# Maximum height at which a barrierless via prefill beats copper

A via is a short vertical conductor that joins two wiring levels. In the **reference via**, copper stands on a bottom barrier of thickness $t$, and the whole current crosses that barrier. In the **prefilled via**, the barrier is left out, a metal M fills the hole from the bottom to a height $h$, and copper fills the rest.

When both the barrier and the metal M are more resistive than copper, removing the barrier lowers the resistance and putting M in place of copper raises it. The first change is fixed by $t$, while the second grows with $h$. The two cancel at a break-even height $h^*$, which follows from Ohm's law and charge conservation.

## 1. Geometry, conventions and premises

The coordinate $z$ runs along the via axis, from the bottom face at $z=0$ to the top face at $z=H$. The resistivities of copper, barrier and prefill metal are $\rho_{\mathrm{Cu}}$, $\rho_b$ and $\rho_M$. Both $t$ and $h$ are measured from the bottom face, with $0<t<H$ and $0<h\le H$.

| Via | Lower layer | Upper layer |
|---|---|---|
| Reference | barrier, $0<z<t$ | copper, $t<z<H$ |
| Prefilled | metal M, $0<z<h$ | copper, $h<z<H$ |

The prefill **wins** when the direct-current resistance of the prefilled via is strictly lower than that of the reference via. The comparison rests on six premises.

1. **Equal geometry.** Both vias are straight columns of the same height $H$ and the same cross section, of any shape and of area $A$. Every layer is flat and fills the whole cross section, so neither via has a sidewall barrier. The prefilled via has no barrier under the prefill and none between the prefill and the copper.
2. **Local Ohm's law.** Each layer has a uniform, isotropic, positive resistivity that does not depend on the current or on the thickness of the layer. Both vias are at the same uniform temperature, and the copper has the same resistivity in both.
3. **Steady current.** Charge accumulates nowhere, and no current passes through the side wall into the dielectric.
4. **Equipotential ends.** The bottom face touches an ideal electrode at potential $V>0$, and the top face touches one at potential zero. The current $I$ is counted positive along $+z$, and the via resistance is $R=V/I$.
5. **No interface resistance.** The potential is continuous across every boundary between layers and across the two end contacts.
6. **Order of the resistivities.** The barrier and the prefill metal are both more resistive than copper: $\rho_b>\rho_{\mathrm{Cu}}$ and $\rho_M>\rho_{\mathrm{Cu}}$.

## 2. Resistance of a layered column

Each via is a stack of flat layers, so one calculation serves for both. Let layer $k$ have thickness $d_k$ and resistivity $\rho_k$, and let $\rho(z)$ be the step function that equals $\rho_k$ inside layer $k$.

### Step 1. Write the field equations

Premises 2 and 3 relate the current density $\mathbf J$ to the potential $\phi$ by

$$
\mathbf J=-\frac{\nabla\phi}{\rho},\qquad \nabla\cdot\mathbf J=0 . \tag{1}
$$

Inside one layer $\rho$ is constant, so these equations combine into Laplace's equation, $\nabla^2\phi=0$.

The boundary conditions are $\phi=V$ at $z=0$, $\phi=0$ at $z=H$, and zero normal current on the side wall. At a boundary between layers, $\phi$ is continuous by premise 5. The component $J_z$ is continuous there as well, because a difference between the arriving and the departing current would pile up charge, contrary to premise 3.

### Step 2. Construct a solution

Try a potential that depends on $z$ alone. Its gradient points along the axis, so no current crosses the side wall and that condition is met.

Laplace's equation reduces to $d^2\phi/dz^2=0$. The potential is therefore linear in each layer, and $J_z$ is constant in each layer. Continuity of $J_z$ makes these constants equal to one common value $J$. Ohm's law now reads $d\phi/dz=-J\rho(z)$, and integration from the bottom face gives

$$
\phi(z)=V-J\int_0^z\rho(z')\,dz' . \tag{2}
$$

This potential is continuous and equals $V$ at $z=0$. The remaining condition, $\phi(H)=0$, fixes the current density:

$$
J=\frac{V}{\int_0^H\rho(z)\,dz}=\frac{V}{\sum_k\rho_k d_k} . \tag{3}
$$

Equations (2) and (3) satisfy every condition of Step 1.

### Step 3. Show that there is no other solution

Suppose that $\phi_1$ and $\phi_2$ both solve the problem for the same $V$, with any dependence on the lateral coordinates. Form the difference $u=\phi_1-\phi_2$ and its current density $\mathbf j=-\nabla u/\rho$.

The equations are linear, so $\nabla\cdot\mathbf j=0$ in each layer and $\mathbf j$ has no normal component on the side wall. Both $u$ and $j_z$ are continuous between layers, and $u=0$ on the two end faces. Within a layer, the product rule gives

$$
\nabla\cdot(u\,\mathbf j)=\nabla u\cdot\mathbf j+u\,\nabla\cdot\mathbf j=-\frac{|\nabla u|^2}{\rho} .
$$

Integrate this over each layer, apply the divergence theorem, and add the results. With volume element $d\tau$, surface element $da$ and outward normal $\mathbf n$,

$$
\sum_k\int_k\frac{|\nabla u|^2}{\rho_k}\,d\tau=-\sum_k\oint_k u\,\mathbf j\cdot\mathbf n\,da . \tag{4}
$$

The right side has three kinds of contribution. The end faces give zero because $u=0$ there. The side wall gives zero because $\mathbf j\cdot\mathbf n=0$ there. Each internal boundary appears twice, with the same $u$ and $j_z$ but opposite normals, so its two contributions cancel.

The left side of Eq. (4) is therefore zero. Its integrand cannot be negative, so $\nabla u=0$ throughout the column. A continuous function with zero gradient that vanishes on the end faces vanishes everywhere, and hence $\phi_1=\phi_2$. The uniform axial current of Step 2 is the unique solution.

### Step 4. Read off the resistance

The current density is uniform over the cross section, so $I=JA$. With Eq. (3) and $R=V/I$,

$$
R=\frac1A\int_0^H\rho(z)\,dz=\frac1A\sum_k\rho_k d_k . \tag{5}
$$

Each layer adds its resistivity times its thickness to the product $RA$. Neither the order of the layers nor the shape of the cross section enters.

## 3. The break-even height

### Step 5. Apply the column formula to both vias

The reference via contains a thickness $t$ of barrier and a thickness $H-t$ of copper. Equation (5) gives

$$
R_{\mathrm{ref}}=\frac{\rho_b t+\rho_{\mathrm{Cu}}(H-t)}{A}
=\frac{\rho_{\mathrm{Cu}}H}{A}+\frac{(\rho_b-\rho_{\mathrm{Cu}})\,t}{A} . \tag{6}
$$

The prefilled via contains a thickness $h$ of metal M and a thickness $H-h$ of copper, so

$$
R_{\mathrm{pre}}(h)=\frac{\rho_M h+\rho_{\mathrm{Cu}}(H-h)}{A}
=\frac{\rho_{\mathrm{Cu}}H}{A}+\frac{(\rho_M-\rho_{\mathrm{Cu}})\,h}{A} . \tag{7}
$$

Both resistances consist of the same baseline, $R_0=\rho_{\mathrm{Cu}}H/A$, plus an excess. The baseline is the resistance of the hole filled entirely with copper. Each excess contains a difference of resistivities because, at fixed total height, a layer of another material displaces an equal thickness of copper.

### Step 6. Subtract

Define the saving $S=R_{\mathrm{ref}}-R_{\mathrm{pre}}$, which is positive when the prefill wins. The baseline cancels and leaves

$$
S(h)=\frac{(\rho_b-\rho_{\mathrm{Cu}})\,t-(\rho_M-\rho_{\mathrm{Cu}})\,h}{A} . \tag{8}
$$

The first term in the numerator is the excess resistance of the barrier multiplied by the area. Denote it by

$$
r_0=(\rho_b-\rho_{\mathrm{Cu}})\,t . \tag{9}
$$

This is the amount of $RA$ recovered by removing the barrier. Each unit of prefill height uses up $\rho_M-\rho_{\mathrm{Cu}}$ of it.

### Step 7. Solve the inequality

Since $A>0$, the condition $S>0$ is equivalent to

$$
(\rho_M-\rho_{\mathrm{Cu}})\,h<(\rho_b-\rho_{\mathrm{Cu}})\,t .
$$

By premise 6 the factor $\rho_M-\rho_{\mathrm{Cu}}$ is positive, so dividing by it preserves the direction of the inequality. Under premises 1 to 6, the prefill wins when

$$
\boxed{\,h<h^*=t\,\frac{\rho_b-\rho_{\mathrm{Cu}}}{\rho_M-\rho_{\mathrm{Cu}}}\,} \tag{10}
$$

The other half of premise 6 makes the numerator positive, so $h^*>0$ and a range of winning heights exists. Every operation between Eqs. (8) and (10) is reversible, so the condition is both necessary and sufficient. At $h=h^*$ the two vias have equal resistance, and above $h^*$ the reference via has the lower one.

Equation (8) was obtained without premise 6, so it also shows what each half of that premise does. If $\rho_M\le\rho_{\mathrm{Cu}}$ while $\rho_b>\rho_{\mathrm{Cu}}$, the saving is positive at every height and there is no upper limit. If $\rho_b\le\rho_{\mathrm{Cu}}$ while $\rho_M>\rho_{\mathrm{Cu}}$, the saving is negative at every height and the prefill cannot win.

## 4. Consequences for via design

### The saving falls linearly with height

Equations (9) and (10) give $r_0=(\rho_M-\rho_{\mathrm{Cu}})h^*$. Substitution into Eq. (8) yields

$$
S(h)=\frac{\rho_M-\rho_{\mathrm{Cu}}}{A}\,(h^*-h)=\frac{r_0}{A}\left(1-\frac{h}{h^*}\right) . \tag{11}
$$

The saving approaches $r_0/A$ as the prefill becomes thin and falls to zero at $h^*$. A prefill of height $h^*/2$ thus keeps half of the resistance recovered by removing the barrier.

At fixed resistivities, $h^*$ depends on neither $A$ nor $H$. Halving the area doubles the saving or the loss in ohms and leaves the break-even height unchanged.

### The prefill can be taller than the barrier it replaces

Subtracting $t$ from both sides of the expression for $h^*$ gives

$$
h^*-t=t\,\frac{\rho_b-\rho_M}{\rho_M-\rho_{\mathrm{Cu}}} . \tag{12}
$$

The break-even height therefore exceeds the barrier thickness when $\rho_b>\rho_M$. In that case the lowest part of the prefill, of thickness $t$, replaces barrier and lowers $RA$ by $(\rho_b-\rho_M)t$. The part above it replaces copper and raises $RA$ by $(\rho_M-\rho_{\mathrm{Cu}})(h-t)$. Equating these two amounts reproduces Eq. (12).

### Filling the whole via

The prefill cannot be taller than the hole. If $h^*\le H$, the winning heights are $0<h<h^*$. If $h^*>H$, every available height wins, including the complete fill $h=H$.

Setting $h=H$ in Eq. (10) and solving for $\rho_M$ gives the condition for a complete fill to win:

$$
\rho_M<\bar\rho=\rho_{\mathrm{Cu}}+\frac{t}{H}\,(\rho_b-\rho_{\mathrm{Cu}}) . \tag{13}
$$

By Eq. (6), $\bar\rho=R_{\mathrm{ref}}A/H$ is the resistivity of the reference via averaged over its height. A metal that is more resistive than copper can thus win as a complete fill, provided that it is less resistive than this average. Solved for the barrier thickness, the same condition reads

$$
t>t_H=H\,\frac{\rho_M-\rho_{\mathrm{Cu}}}{\rho_b-\rho_{\mathrm{Cu}}} . \tag{14}
$$

### Sensitivity to the inputs

Define the sensitivity to a parameter $x$ as $s_x=(x/h^*)\,\partial h^*/\partial x$. To first order, it is the relative change of $h^*$ divided by the relative change of $x$. Since $h^*$ is proportional to $t$, we have $s_t=1$. Differentiating Eq. (10) with respect to the barrier and prefill resistivities gives

$$
s_b=\frac{\rho_b}{\rho_b-\rho_{\mathrm{Cu}}},\qquad
s_M=-\frac{\rho_M}{\rho_M-\rho_{\mathrm{Cu}}} . \tag{15}
$$

The copper resistivity appears in both the numerator and the denominator, so it contributes two terms:

$$
s_{\mathrm{Cu}}=-\frac{\rho_{\mathrm{Cu}}}{\rho_b-\rho_{\mathrm{Cu}}}+\frac{\rho_{\mathrm{Cu}}}{\rho_M-\rho_{\mathrm{Cu}}}
=\frac{\rho_{\mathrm{Cu}}(\rho_b-\rho_M)}{(\rho_b-\rho_{\mathrm{Cu}})(\rho_M-\rho_{\mathrm{Cu}})} . \tag{16}
$$

The three resistivity sensitivities add to zero, because multiplying all resistivities by one factor leaves Eq. (10) unchanged. For $\rho_b>\rho_M$ we have $s_{\mathrm{Cu}}>0$ and $s_b>1$, so $|s_M|=s_b+s_{\mathrm{Cu}}$ exceeds each of the other sensitivities. The prefill resistivity is then the input whose relative error has the greatest effect on $h^*$.

## 5. Changing the premises at the interfaces

### Interfaces with resistance

Replace premise 5 by a linear interface law, $\phi_--\phi_+=rJ_z$. Here $\phi_-$ and $\phi_+$ are the potentials just below and just above the interface. The specific interface resistance $r\ge0$ is uniform over the interface and has the dimension of resistance times area. The two end contacts count as interfaces.

Charge conservation still makes $J$ the same in every layer. The applied voltage is now the sum of the drops $J\rho_kd_k$ across the layers and the drops $Jr_i$ across the interfaces, so

$$
R=\frac1A\left(\sum_k\rho_kd_k+\sum_i r_i\right) . \tag{17}
$$

This solution is also unique. Each interface contributes $-\int r_i\,j_z^2\,da$ to the right side of Eq. (4), which cannot be positive, while the left side cannot be negative. Both sides must vanish, so $\mathbf j=0$, the jumps in $u$ vanish, and $u=0$ as before.

Let $r_{\mathrm{ref}}$ and $r_{\mathrm{pre}}$ be the sums of the interface resistances in the two vias, and let $\Delta r=r_{\mathrm{pre}}-r_{\mathrm{ref}}$. Take $0<h<H$, so that the prefilled via has the same set of interfaces at every height, and take $\Delta r$ to be independent of $h$. The numerator of Eq. (8) is then reduced by $\Delta r$, and Step 7 gives

$$
h<\frac{r_0-\Delta r}{\rho_M-\rho_{\mathrm{Cu}}}=h^*\left(1-\frac{\Delta r}{r_0}\right) . \tag{18}
$$

Equation (10) therefore holds under the weaker premise that both vias have the same total interface resistance. A positive $\Delta r$ lowers the limit, a negative $\Delta r$ raises it, and for $\Delta r\ge r_0$ no height wins. At a chosen height, Eq. (18) can be solved for the extra interface resistance that the prefill can tolerate:

$$
\Delta r<(\rho_M-\rho_{\mathrm{Cu}})(h^*-h) . \tag{19}
$$

### A barrier on top of the prefill

Restore premise 5, and change premise 1 by placing a barrier of resistivity $\rho_b$ and thickness $t_c$ between the prefill and the copper. Let it lie inside the column, with $h+t_c\le H$. It displaces copper, so by Eq. (5) it adds $(\rho_b-\rho_{\mathrm{Cu}})t_c/A$ to $R_{\mathrm{pre}}$. Step 7 now gives

$$
h<(t-t_c)\,\frac{\rho_b-\rho_{\mathrm{Cu}}}{\rho_M-\rho_{\mathrm{Cu}}} . \tag{20}
$$

The allowed height is set by the net barrier thickness removed. If the original barrier is moved to the top of the prefill with its thickness and area unchanged, then $t_c=t$ and no positive height wins.

## 6. Numerical illustration: ruthenium prefill in place of a tantalum nitride barrier

Consider a model via that obeys premises 1 to 6, with a bottom barrier standing for tantalum nitride and a prefill standing for ruthenium. Its three resistivities are assumed round values, so the results belong to the model and are not measured properties of these materials. Resistivities are given in Ω·nm, where 10 Ω·nm equals 1 μΩ·cm.

| Quantity | Value | Status |
|---|---|---|
| Copper resistivity $\rho_{\mathrm{Cu}}$ | 30 Ω·nm | assumed |
| Prefill resistivity $\rho_M$ (model ruthenium) | 120 Ω·nm | assumed |
| Barrier resistivity $\rho_b$ (model tantalum nitride) | 2000 Ω·nm | assumed |
| Barrier thickness $t$ | 2 nm | given |
| Via height $H$ | 50 nm | given |
| Diameter $D$ of the circular cross section | 20 nm | given |

**Reference via.** The area is $A=\pi D^2/4$, or 314 nm², and the all-copper baseline $R_0$ is 4.77 Ω. Equation (9) gives an $r_0$ of 3940 Ω·nm², so the barrier adds an excess of 12.54 Ω. By Eq. (6), the reference resistance is 17.32 Ω.

**Break-even height.** The barrier exceeds copper in resistivity by 1970 Ω·nm, and the prefill exceeds it by 90 Ω·nm. The ratio of these differences is 21.9. Multiplying it by the barrier thickness, as Eq. (10) prescribes, gives a break-even height $h^*$ of **43.8 nm**.

**Saving at several heights.** Each nanometre of prefill adds 0.286 Ω, and Eqs. (7) and (8) give the following values.

| Prefill height (nm) | $R_{\mathrm{pre}}$ (Ω) | Saving $S$ (Ω) | Outcome |
|---|---|---|---|
| 10 | 7.64 | 9.68 | prefill wins |
| 30 | 13.37 | 3.95 | prefill wins |
| 40 | 16.23 | 1.08 | prefill wins |
| 43.8 | 17.32 | 0 | tie |
| 50 (complete fill) | 19.10 | -1.78 | reference wins |

**Complete fill.** The break-even height lies below the top of this via, so a complete fill loses. By Eq. (13), it would win with a prefill resistivity below 109 Ω·nm. By Eq. (14), it would also win at the assumed resistivities against a barrier thicker than 2.28 nm.

**Sensitivities.** Equations (15) and (16) give 1.02 for $s_b$, -1.33 for $s_M$ and 0.32 for $s_{\mathrm{Cu}}$. The assumed prefill resistivity has the largest relative influence on the break-even height.

The break-even height climbs ever more steeply as $\rho_M$ falls toward $\rho_{\mathrm{Cu}}$, and on the logarithmic axes of the figure the slope of each curve is $s_M$. The curves show Eq. (10) for barriers of thickness 1, 2 and 4 nm, with $\rho_{\mathrm{Cu}}$ held at 30 Ω·nm and $\rho_b$ at 2000 Ω·nm. Where a curve lies above the via height of 50 nm, even a complete fill wins, which for the 2 nm barrier happens when $\rho_M$ is below the $\bar\rho$ of 109 Ω·nm.

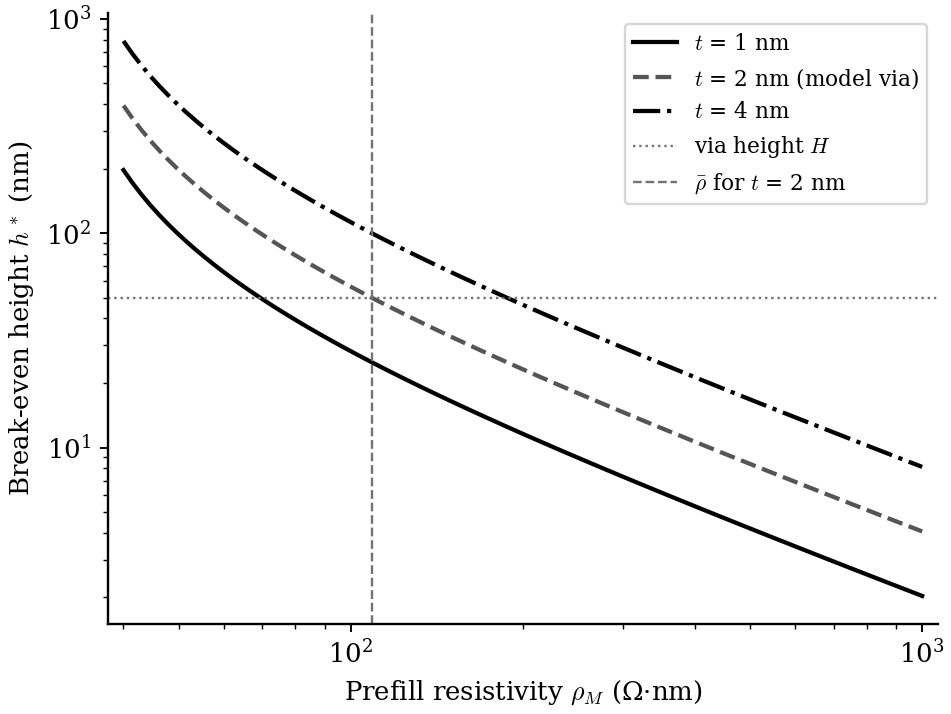

**Margin at a chosen height.** A prefill of 30 nm lowers the resistance of the model via by 22.8 %. By Eq. (19), it remains the winner as long as its interfaces add less than 1240 Ω·nm², or 1.24 × 10⁻¹¹ Ω·cm², to those of the reference via.